# Choosing a trigonal angle for a zero-field resonance

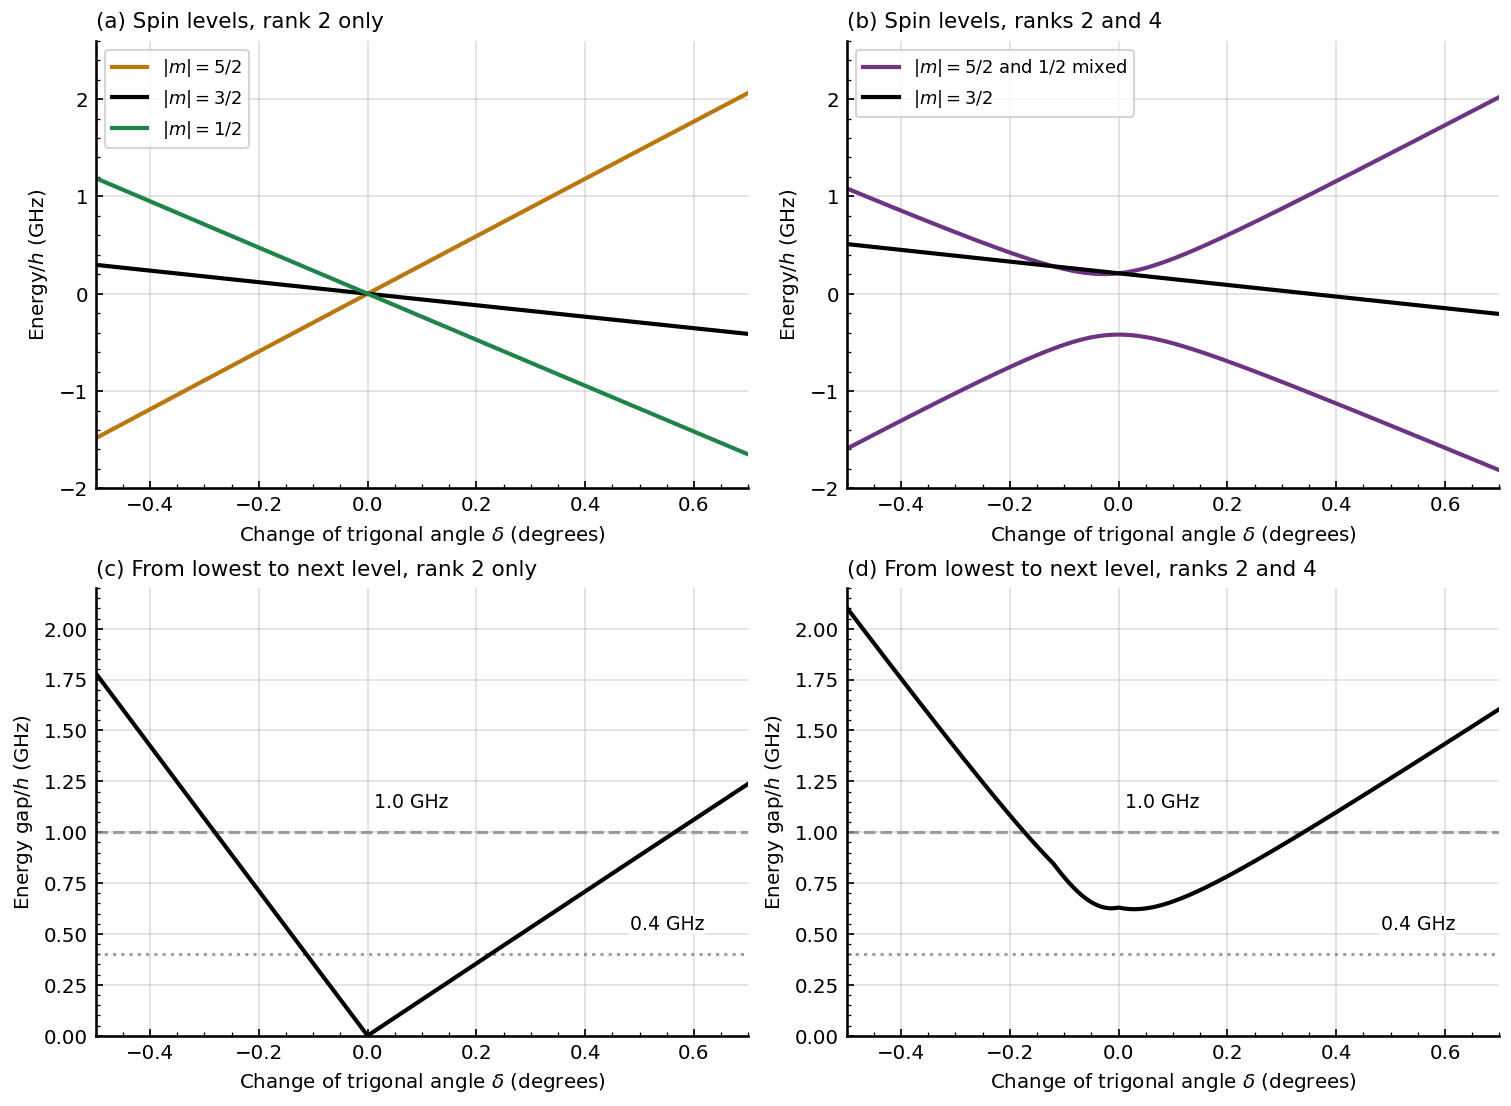

An $S=5/2$ ion has six equal ligands in a trigonally distorted octahedron. Its levels come from a superposition model with illustrative parameters, not those of a particular ion: $\bar b_2/h=-6$ GHz and $\bar b_4/h=0.03$ GHz per ligand, for the spin operators of rank 2 and 4. Bond lengths are fixed; positive $\delta$ flattens the octahedron.

## Exercise

You want to drive the transition from the lowest doublet to the next one without a magnetic field. Your resonator can be built for 0.4 GHz or 1.0 GHz. Host crystals are available for any mean $\delta$ in the range drawn, but $\delta$ scatters by $\pm0.04^\circ$ within each crystal.

1. Choose the frequency and the mean $\delta$ that give the narrowest line, and estimate the broadening.
2. How far off resonance would the crystal be if you had chosen $\delta$ at the same frequency, and on the same side of zero, from rank 2 alone?
3. With $\bar b_2$ unchanged, what is the largest positive $\bar b_4$ that permits a 0.4 GHz resonance near the regular octahedron?

## Solution

**1.** The full model is in panel (d). Its curve stays above the dotted line throughout, so only 1.0 GHz is available. The dashed line is met twice, and the local slopes decide:

- Near $\delta=-0.17^\circ$, the gap falls from about 1.08 GHz at $-0.20^\circ$ to 0.93 GHz at $-0.15^\circ$. The slope is $-3.0$ GHz per degree, and the scatter gives $\pm0.12$ GHz.
- Near $\delta=+0.34^\circ$, the gap rises from about 0.78 GHz at $0.2^\circ$ to 1.10 GHz at $0.4^\circ$. The slope is 1.6 GHz per degree, and the scatter gives $\pm0.06$ GHz.

**Choose 1.0 GHz and $\delta\approx+0.34^\circ$.**

Panel (a) shows the origin of the asymmetry: the black line runs much closer in slope to the green line, lowest on the right, than to the orange one, lowest on the left. Selection rules do not reverse the choice, since the main components differ by $|\Delta m|=1$ on both sides.

**2.** Take the right-hand crossing of the dashed line in panel (c) and carry its angle across to panel (d). The gap there is about 1.37 GHz. The crystal would miss the resonator by 0.37 GHz, about six times the broadening found above.

**3.** Near $\delta=0$, the rank-2 energies are proportional to $\bar b_2\delta$, while the rank-4 terms are proportional to $\bar b_4$ and hardly depend on angle. Multiplying both $\bar b_4$ and $\delta$ by $s$ therefore multiplies every energy by $s$. The central part of curve (d) shrinks towards the origin with its shape intact.

Its minimum, about 0.62 GHz, must come down to 0.4 GHz:

$$\frac{\bar b_4}{h}\approx0.03\times\frac{0.40}{0.62}\approx0.019\ \text{GHz}.$$

A material at this limit would work on the nearly flat floor of the curve, where angular scatter broadens the line far less than at the setting chosen in part 1.